Two coupled spins-½ in a liquid, treated as a model pair, carry equilibrium populations plus a zero-quantum coherence between the two middle levels. The coherence has an amplitude $c$ that no panel plots. A pulse of small flip angle $\beta$ follows after a waiting time $t_w$, and the spectra are the calculated linear response. The notes below lead to the magnitude of $c$.

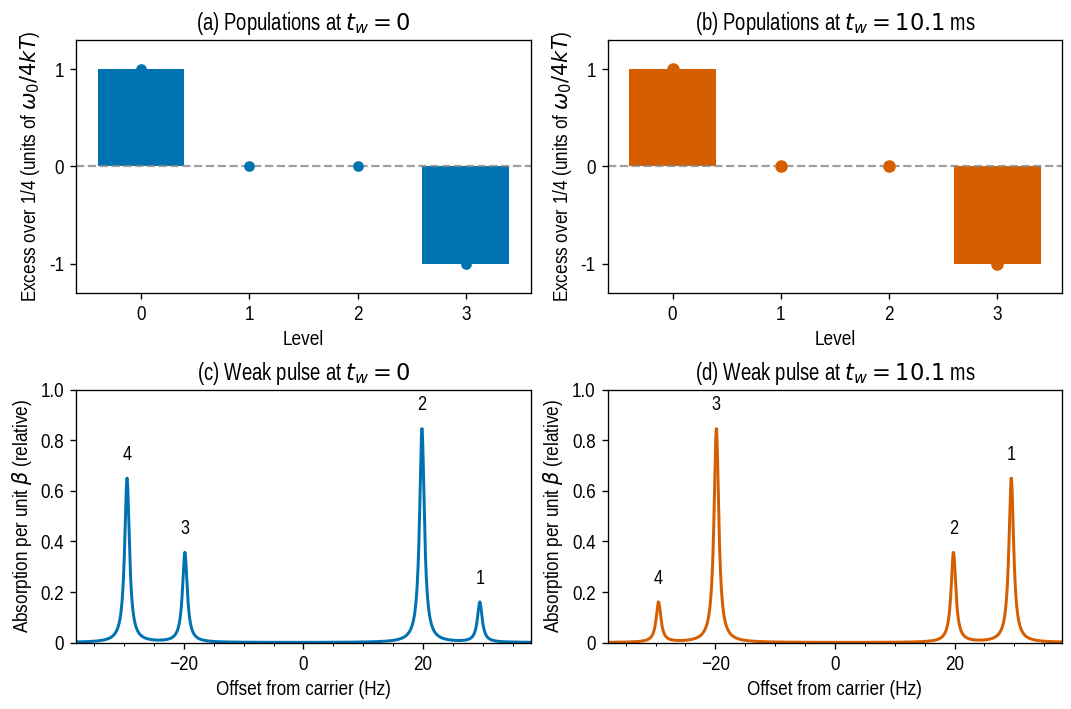

**Panel (a), levels 1 and 2.** These are the levels that the coherence joins. Their populations are the diagonal elements of the density matrix, while $c$ is the off-diagonal element between them, in the same units of $\omega_0/4kT$. The bar at level 0 can therefore serve as its measuring stick. Free evolution turns the phase of $c$ and leaves the diagonal alone, which is why panel (b) repeats panel (a).

**Panel (c), the distance from line 3 to line 1.** Both transitions end on the top level, line 3 starting from level 2 and line 1 from level 1. Their separation is thus the splitting of the middle levels, $D \approx 29.5 + 19.8 = 49.3$ Hz. The spacing within either doublet is the coupling, $J \approx 29.5 - 19.8 = 9.7$ Hz. The mixing angle $\theta$ of the middle levels follows from positions alone: $\sin 2\theta = J/D \approx 0.197$, so $\cos 2\theta \approx 0.98$.

**Panel (d), the waiting time in the title.** Half a period of the coherence is $1/(2 \times 49.3\ \text{Hz}) = 10.1$ ms. The second pulse thus meets the same coherence with its sign reversed. Its decay during the wait is neglected; in a real sample, decay would make the contrast between the two spectra smaller.

**Panel (d), line 1.** Read its height here and again in panel (c). At these two waiting times the height is

$$h_1 = \tfrac12(1-\sin 2\theta) + \tfrac12\,c\cos 2\theta\,\cos(2\pi D t_w),$$

with $c$ real. The mean of your two readings should fall near 0.40, the value that the line positions predict for populations alone. The difference between them is $|c|\cos 2\theta$. Divide it by 0.98 and compare the result with the bar at level 0: the unplotted coherence is half as large as that bar. Since line 1 is the weaker of the two at $t_w=0$, $c$ is negative in this phase convention.

**Panel (d), line 2.** This gives a second estimate from a transition with a different strength. Line 2 loses, between (c) and (d), what line 1 gains, so the summed intensity of the doublet stays fixed. The coherence enters in antiphase within each doublet, and an integral taken over a whole doublet would give no value for $c$ at all.

**Panel (c), all four peaks.** Could a stationary set of populations, with no coherence, draw this spectrum? Divide the outer heights by 0.40 and the inner ones by 0.60 to turn each into an apparent population difference. Two routes lead from level 0 to level 3: lines 4 and 1 by way of level 1, lines 2 and 3 by way of level 2. Add the differences along each route. Both sums come to about 2, so the four numbers are mutually consistent, and a set of populations that reproduces the panel exists. Panel (d) passes the same test, so the two spectra alone can't tell a coherence from populations that changed during the wait. The bars decide. To imitate (c), levels 1 and 2 would both have to lie below the dashed line, and to imitate (d), both above it; panels (a) and (b) put them on the line at both times. The estimate of $c$ from line 1 rests on the same fact, because unchanged populations cancel in the difference between the two readings.